# Hydroxide volatility limited by self-generated hydrogen: an inverse problem

## Problem

Steam diluted with argon flows over a solid oxide and carries off a hydroxide vapour of unknown composition:

$$\mathrm{CrO_{1.5}(s)}+w\,\mathrm{H_2O(g)}\rightleftharpoons \mathrm{CrO}_a\mathrm{H}_m\mathrm{(g)}+h\,\mathrm{H_2(g)}.\tag{1}$$

The partial pressure $p$ of the hydroxide at the outlet is read as a function of the temperature $T$, the steam pressure $p_s$ of the feed and the hydrogen pressure $p_0$ of the feed. The total pressure equals the standard pressure, $p^\circ$ = 100 kPa. The readings below are made for this exercise and rounded as data are. They define a model system, and the values inferred from them belong to that model, not to real chromium oxide.

**Series A.** $T$ = 1100 K, no hydrogen added.

| $p_s$ / kPa | 5.0 | 10 | 20 | 40 | 80 |
|---|---|---|---|---|---|
| $p$ / Pa | 0.0525 | 0.111 | 0.213 | 0.421 | 0.882 |

**Series B.** $T$ = 1100 K and $p_s$ = 50 kPa. Without added hydrogen the reading is $p_1$ = 0.529 Pa. With $p_0$ = 10 Pa it is $p_2$ = 0.0124 Pa.

**Series C.** $p_s$ = 50 kPa, no hydrogen added.

| $T$ / K | 1000 | 1050 | 1100 | 1150 | 1200 |
|---|---|---|---|---|---|
| $p$ / Pa | 0.148 | 0.279 | 0.546 | 0.975 | 1.57 |

Use these premises, except where a question changes one.

1. The gas is ideal and leaves in equilibrium with the solid, which remains pure $\mathrm{CrO_{1.5}}$ of unit activity.
2. No reaction other than (1) takes place; in particular, steam does not dissociate to form oxygen. The feed holds no hydrogen unless it is added.
3. The steam conversion is small, so that the steam and the added hydrogen keep their feed pressures.
4. With oxygen counted as $-2$ and hydrogen as $+1$, the oxidation number of chromium in the vapour is 4, 5 or 6.
5. The standard enthalpy $\Delta H$ and entropy $\Delta S$ of reaction (1), per mole of chromium, are constant over the temperature range.
6. Each $\ln p$ has an independent random error of zero mean and standard deviation $\sigma$ = 0.03. The settings $T$, $p_s$ and $p_0$ carry no error. Errors are propagated to first order, and ± denotes one standard deviation.

**Questions**

- (a) Derive $p$ for a hydrogen-free feed, and its sensitivity to the equilibrium constant $K$.
- (b) Find the order of $p$ in steam. What does it determine?
- (c) Find $h$ and its uncertainty.
- (d) Identify the reaction and check premises 2 and 3 against the data.
- (e) Find $K$, $\Delta H$ and $\Delta S$ with their uncertainties and correlation, and predict $p_2$.
- (f) Find the effect of a common calibration error and of unnoticed hydrogen in the feed.
- (g) Carry the law over to tungsten metal forming $\mathrm{WO_2(OH)_2}$.

## Solution

### (a) The volatility law

The balances of oxygen and hydrogen in (1), and the oxidation number $z=2a-m$ of chromium in the vapour, give

$$a=\tfrac32+w,\qquad m=2(w-h),\qquad z=3+2h.\tag{2}$$

By premise 4, $h$ is $\tfrac12$, $1$ or $\tfrac32$, and thus positive. Each hydroxide molecule is formed together with $h$ hydrogen molecules, and both products leave in the same stream. Partial pressures in an ideal mixture are proportional to amounts, so $p_{\mathrm{H_2}}=p_0+hp$. The law of mass action becomes

$$K=\frac{p}{p^\circ}\left(\frac{p_0+hp}{p^\circ}\right)^{h}\left(\frac{p_s}{p^\circ}\right)^{-w}.\tag{3}$$

The right side rises monotonically from zero without bound as $p$ increases, so there is one positive solution. For $p_0=0$ the right side contains $h^hp^{1+h}$, and the solution is

$$\boxed{\frac{p}{p^\circ}=\left[\frac{K}{h^h}\left(\frac{p_s}{p^\circ}\right)^{w}\right]^{1/(1+h)}}\tag{4}$$

For the sensitivity, take the logarithm of (3) and differentiate at fixed $p_0$:

$$(1+h\theta)\,d\ln p=d\ln K+w\,d\ln p_s,\qquad \theta=\frac{hp}{p_0+hp}.\tag{5}$$

Here $\theta$ is the share of the hydrogen that the reaction itself generates. In a hydrogen-free feed $\theta=1$, and a change in $\ln K$ moves $\ln p$ by the fraction $1/(1+h)$ of that change, because additional hydroxide brings additional hydrogen that opposes its formation. In the inverse direction, an error in $\ln p$ enters $\ln K$ multiplied by $1+h$.

### (b) The order in steam

Series A and C both call for a straight-line fit to $N=5$ points $(x_i,y_i)$. Write the line as $y=\bar y+s(x-\bar x)$, where bars denote means over the points. Minimising the sum of squared residuals gives

$$s=\frac{\sum_i(x_i-\bar x)\,y_i}{S_{xx}},\qquad S_{xx}=\sum_i(x_i-\bar x)^2.\tag{6}$$

Both $\bar y$ and $s$ are linear in the $y_i$, with weights $1/N$ and $(x_i-\bar x)/S_{xx}$. For independent errors, a variance is $\sigma^2$ times the sum of the squared weights, and the covariance is $\sigma^2$ times the sum of their products. Since $\sum_i(x_i-\bar x)=0$,

$$\operatorname{var}\bar y=\frac{\sigma^2}{N},\qquad \operatorname{var}s=\frac{\sigma^2}{S_{xx}},\qquad \operatorname{cov}(\bar y,s)=0.\tag{7}$$

The sum of squared residuals divided by $\sigma^2$ is called $\chi^2$. If the line is the correct model, its expectation is $N-2=3$.

By (4), $\ln(p/p^\circ)$ is linear in $v=\ln(p_s/p^\circ)$ with the slope $n=w/(1+h)$. Series A has $S_{vv}$ = 4.80 and gives

**$n$ = 1.006 ± 0.014**, with $\chi^2$ = 2.8.

Inserting $w=n(1+h)$ into (2) yields

$$m=2+2(n-1)(1+h).\tag{8}$$

The slope agrees with 1 within its uncertainty. By (8), $n=1$ is equivalent to $m=2$, whatever the value of $h$. Series A therefore points to two hydrogen atoms in the molecule, but it leaves the oxidation number open.

### (c) The hydrogen coefficient

The two readings of series B share $K$ and $p_s$. Dividing (3) for the second reading by (3) for the first removes both, together with $w$:

$$\Phi(h)\equiv\ln\frac{p_2}{p_1}+h\ln\frac{p_0+hp_2}{hp_1}=0.\tag{9}$$

With $\theta=hp_2/(p_0+hp_2)$, the derivatives with respect to $h$ are

$$D\equiv\frac{\partial\Phi}{\partial h}=\ln\frac{p_0+hp_2}{hp_1}-1+\theta,\qquad \frac{\partial^2\Phi}{\partial h^2}=-\frac{p_0^2}{h\,(p_0+hp_2)^2}.$$

The second derivative is negative, so $\Phi$ has at most two positive roots. Numerical solution finds two, 1.47 and 15.0. The second corresponds to an oxidation number of 33 and is rejected by premise 4.

Errors in the readings move the root so that $\Phi$ stays zero. The required derivatives are $\partial\Phi/\partial\ln p_1=-(1+h)$ and $\partial\Phi/\partial\ln p_2=1+h\theta$. Hence

$$\delta h=\frac{(1+h)\,\delta\ln p_1-(1+h\theta)\,\delta\ln p_2}{D},\tag{10}$$

and for independent errors

$$\sigma_h=\frac{\sigma}{|D|}\sqrt{(1+h)^2+(1+h\theta)^2}.$$

The reading without added hydrogen has the larger weight, because it fixes both the hydroxide pressure and the hydrogen pressure of its run. At the retained root $\theta$ = 0.0018 and $D$ = 1.56, so that

**$h$ = 1.47 ± 0.05.**

For $p_0\to0$ one has $p_2\to p_1$ and $\theta\to1$, so $D\to0$ and $\sigma_h$ diverges. It is the added hydrogen that makes $h$ measurable.

How much hydrogen must be added to tell the three candidates for $h$ apart? The figure shows the solution $p$ of (3) against $p_0$ at 1100 K and $p_s$ = 50 kPa, with $K$ chosen for each $h$ to reproduce $p_1$ = 0.529 Pa in a hydrogen-free feed. The curves run together while the self-generated hydrogen dominates, $p_0\ll hp_1$, and fan out as $p_0^{-h}$ for $p_0\gg hp_1$, where the reading $p_2$ at $p_0$ = 10 Pa lies close to the curve for $h=\tfrac32$.

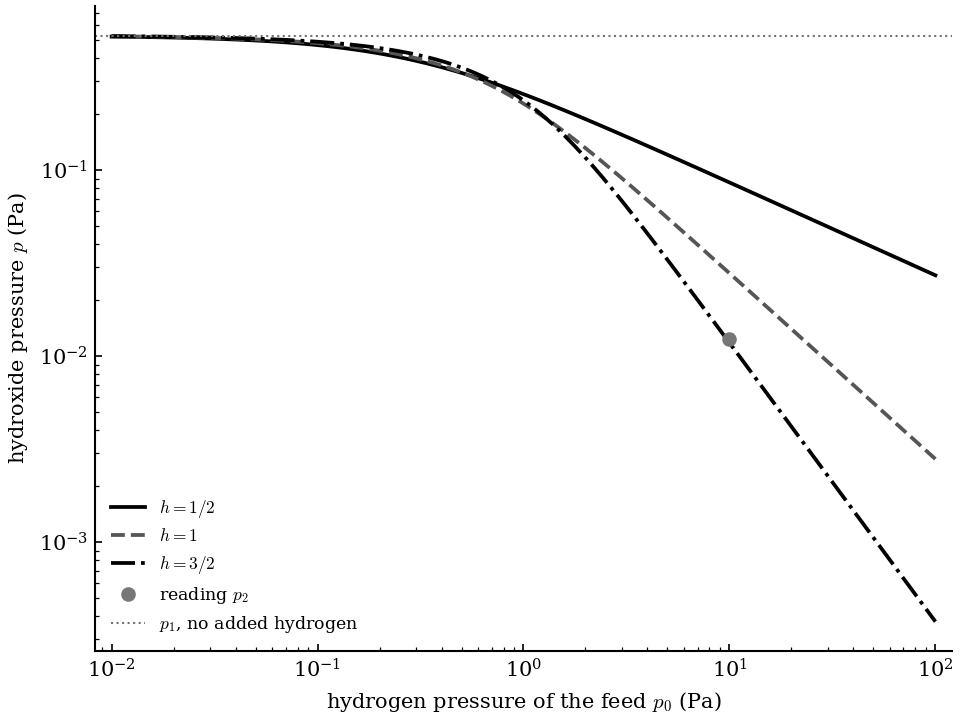

### (d) The reaction and the checks

The estimate of $h$ lies 0.6 standard deviations from $\tfrac32$ and 9.1 from the next candidate, 1. Thus $h=\tfrac32$ and $z=6$. Series A and B are independent, so (8) has the variance

$$\sigma_m^2=4(1+h)^2\sigma_n^2+4(n-1)^2\sigma_h^2.$$

The fitted values give $m$ = 2.03 ± 0.07, which selects the integer 2. From (2), $w=\tfrac52$ and $a=4$. The vapour has the composition $\mathrm{CrO_4H_2}$, written as an oxyhydroxide:

$$\boxed{\mathrm{CrO_{1.5}}+\tfrac52\,\mathrm{H_2O}\rightleftharpoons\mathrm{CrO_2(OH)_2}+\tfrac32\,\mathrm{H_2}}$$

From here on $h$ and $w$ are fixed at these values and carry no error. Because $w=1+h$, the standard pressure cancels from (4):

$$p=\kappa\,p_s,\qquad \kappa=\left(\frac{K}{h^h}\right)^{1/(1+h)}=\left(\tfrac23\right)^{3/5}K^{2/5}.\tag{11}$$

**Source of the hydrogen.** For this reaction, two other sources would give other orders in steam.

- If a fixed hydrogen pressure in the feed dominated, then $\theta\to0$ and (5) would give $n=w=\tfrac52$.
- If the dissociation $\mathrm{H_2O\rightleftharpoons H_2+\tfrac12O_2}$ dominated, then $p_{\mathrm{H_2}}=2p_{\mathrm{O_2}}$. Its mass-action law, $p_{\mathrm{H_2}}p_{\mathrm{O_2}}^{1/2}\propto p_s$, would give $p_{\mathrm{H_2}}\propto p_s^{2/3}$, and thus $n=w-\tfrac23h=\tfrac32$.

The nearer of these values is 36 standard deviations from the fitted slope. Series A rejects both limits for the model system.

**Steam conversion.** With $w=1+h$ the reaction conserves the number of gas molecules, so the outlet steam pressure is $p_s-wp$. Keeping this depletion replaces (11) by

$$p=\kappa\,(p_s-wp),\qquad\text{that is,}\qquad p=\frac{\kappa\,p_s}{1+w\kappa}.$$

The ratio $p/p_s$ therefore falls short of $\kappa$ by the fraction $wp/p_s$. For the hottest run, which has the largest ratio, this fraction is 7.8 × 10⁻⁵. That is less than a hundredth of $\sigma$, in agreement with premise 3.

### (e) Equilibrium constant, enthalpy and entropy

Put $y=\ln(p/p_s)$ and $u=1/T$, and let $R$ be the gas constant. Equation (11) and the relation $-RT\ln K=\Delta H-T\Delta S$ give

$$\ln K=(1+h)\,y+h\ln h=\frac{\Delta S}{R}-\frac{\Delta H}{R}\,u.\tag{12}$$

So $y$ is linear in $u$. Fit $y=\bar y-B(u-\bar u)$ by (6), and define $T^*=1/\bar u$ and $K^*=K(T^*)$. Comparison with (12) gives

$$\Delta H=(1+h)RB,\qquad \ln K^*=(1+h)\,\bar y+h\ln h,\qquad \Delta S=R\ln K^*+\bar u\,\Delta H.\tag{13}$$

Series C has $T^*$ = 1095 K and $S_{uu}$ = 1.74 × 10⁻⁸ K⁻². The fit yields $\bar y$ = -11.493 and $B$ = 1.436 × 10⁴ K, with $\chi^2$ = 3.0. The apparent enthalpy of volatilisation, $RB$ = 119.4 kJ/mol, is $\tfrac25$ of the reaction enthalpy.

By (7), $\bar y$ and $B$ are uncorrelated, and so are $\ln K^*$ and $\Delta H$. Their variances add in $\Delta S$:

$$\sigma_{\ln K^*}=\frac{(1+h)\,\sigma}{\sqrt N},\qquad \sigma_{\Delta H}=\frac{(1+h)R\,\sigma}{\sqrt{S_{uu}}},\qquad \sigma_{\Delta S}=(1+h)R\,\sigma\sqrt{\frac1N+\frac{\bar u^2}{S_{uu}}}.\tag{14}$$

| Parameter of the model | Value | Standard deviation |
|---|---|---|
| $\ln K^*$ | -28.124 | 0.034 |
| $\Delta H$ / (kJ/mol) | 298.5 | 4.7 |
| $\Delta S$ / (J/(mol K)) | 38.6 | 4.3 |

The equilibrium constant at $T^*$ is $K^*$ = 6.11 × 10⁻¹³.

The last relation in (13) gives $\operatorname{cov}(\Delta H,\Delta S)=\bar u\,\sigma_{\Delta H}^2$. The correlation coefficient is therefore

$$\rho=\frac{\bar u}{\sqrt{\bar u^2+S_{uu}/N}},$$

which equals 0.9979. At any temperature in the range, $\ln K=\ln K^*-(u-\bar u)\Delta H/R$, and the two uncorrelated terms give

$$\sigma_{\ln K}(T)=(1+h)\,\sigma\sqrt{\frac1N+\frac{(u-\bar u)^2}{S_{uu}}}.\tag{15}$$

This is smallest at $T^*$. Treating $\Delta H$ and $\Delta S$ as independent would give $\sqrt{\sigma_{\Delta S}^2+\bar u^2\sigma_{\Delta H}^2}/R$ = 0.74 there, in place of 0.034. The covariance must accompany the two values.

**Prediction.** At 1100 K the fit gives $\ln K$ = -27.989 ± 0.034. Solving (3) with this constant for the run with added hydrogen gives $p$ = 0.0123 Pa. By (5), its relative uncertainty is $\sigma_{\ln K}/(1+h\theta)$ = 3.4 %. The reading $p_2$ = 0.0124 Pa agrees with the prediction within that uncertainty. For a hydrogen-free feed at the same temperature, $\theta=1$ and the factor $1+h$ of (15) cancels, which leaves 1.3 %.

### (f) Systematic errors

**Common calibration error.** Let every reading of $p$ be too high by the factor $e^{\varepsilon}$, with an assumed $\varepsilon$ = 0.05. A constant added to all $y_i$ leaves the slope (6) unchanged, so $n$ and $\Delta H$ are unaffected. Equations (13) and (10) give

$$\delta\ln K=(1+h)\,\varepsilon,\qquad \delta\Delta S=(1+h)R\,\varepsilon,\qquad \delta h=\frac{h\,(1-\theta)}{D}\,\varepsilon.$$

The constant $K$ comes out too high by the factor 1.13, and $\Delta S$ by 1.0 J/(mol K). The root of (9) moves by 0.047, less than a fifth of the spacing of the candidates, so the identification stands. The residuals of the two straight lines do not change, and $\chi^2$ cannot reveal this error.

**Unnoticed hydrogen.** Let the feed of series A and C contain the same unknown hydrogen pressure $p_f$. Setting $p_0=p_f$ in (3) multiplies $h^hp^{1+h}$ by $[1+p_f/(hp)]^h$. Relative to the hydrogen-free value (4), each reading is then shifted by

$$\delta\ln p=-\frac{h}{1+h}\ln\left(1+\frac{p_f}{hp}\right)\approx-\frac{p_f}{(1+h)\,p},\tag{16}$$

where the last form is of first order in $p_f/(hp)$. The smallest readings are depressed most, so both lines become steeper. Inserting (16) into (6) and (13) gives the biases $\delta n=g_np_f$, $\delta\Delta H=g_Hp_f$ and $\delta\Delta S=g_Sp_f$, with

$$g_n=-\frac{1}{(1+h)S_{vv}}\sum_{\mathrm A}\frac{v_i-\bar v}{p_i},\qquad g_H=\frac{R}{S_{uu}}\sum_{\mathrm C}\frac{u_i-\bar u}{p_i},\qquad g_S=\bar u\,g_H-\frac RN\sum_{\mathrm C}\frac1{p_i}.$$

The sums run over the series indicated. The data give $g_n$ = 2.45 Pa⁻¹, $g_H$ = 301 kJ/(mol Pa) and $g_S$ = 252 J/(mol K Pa). A hydrogen pressure of $\sigma_{\Delta H}/g_H$ = 0.016 Pa, a mole fraction of 1.6 × 10⁻⁷ in the feed, would bias $\Delta H$ by its whole random error.

The identified reaction has $n=1$ in a hydrogen-free feed, so series A measures the contamination:

$$p_f=\frac{n-1}{g_n},\qquad \sigma_f=\frac{\sigma_n}{g_n}.$$

The result is $p_f$ = 0.0026 ± 0.0056 Pa, compatible with zero. At this estimate the expansion parameter of (16) is 0.033 for the smallest reading.

The corrected parameters are $\Delta H-g_Hp_f$ and $\Delta S-g_Sp_f$. The error of $p_f$ comes from series A and is independent of the errors of series C, so the variances become $\sigma_{\Delta H}^2+g_H^2\sigma_f^2$ and $\sigma_{\Delta S}^2+g_S^2\sigma_f^2$. With the purity of the feed inferred from the data, the model has

**$\Delta H$ = 297.7 ± 5.0 kJ/mol and $\Delta S$ = 38.0 ± 4.6 J/(mol K).**

### (g) Tungsten

The derivation of (4) used a solid of unit activity, a single reaction forming one hydroxide molecule with $h>0$, equilibrium in an ideal gas, a hydrogen-free feed and small steam conversion. Under the same premises it applies to

$$\mathrm{W(s)}+4\,\mathrm{H_2O}\rightleftharpoons\mathrm{WO_2(OH)_2}+3\,\mathrm{H_2}.$$

Here $w=4$ and $h=3$, so $h^h=27$ and $w/(1+h)=1$. With $K_{\mathrm W}$ the constant of this reaction,

$$\boxed{p=\left(\frac{K_{\mathrm W}}{27}\right)^{1/4}p_s}$$

as long as the metal remains the solid. The order in steam is 1, as for the chromium reaction, in agreement with (8) for $m=2$. In (13) and (14) the factor $1+h$ is now 4 in place of $\tfrac52$. The same temperatures and the same $\sigma$ thus give standard deviations of $\ln K$, $\Delta H$ and $\Delta S$ that are $\tfrac85$ times as large.

The condition on the solid follows from the oxidation $\mathrm W+j\,\mathrm{H_2O}\rightleftharpoons\mathrm{WO}_j+j\,\mathrm{H_2}$, with constant $K_j$. Its Gibbs energy of reaction is $RT\ln[(p_{\mathrm{H_2}}/p_s)^j/K_j]$, and the metal is stable against this oxide when that is positive. The self-generated hydrogen sets $p_{\mathrm{H_2}}/p_s=3p/p_s=(3K_{\mathrm W})^{1/4}$. The metal is therefore stable in the equilibrated gas if

$$(3K_{\mathrm W})^{1/4}>K_j^{1/j}$$

for every oxide $\mathrm{WO}_j$. The steam pressure has cancelled, so at a given temperature dilution of the steam with argon does not change whether this condition is met.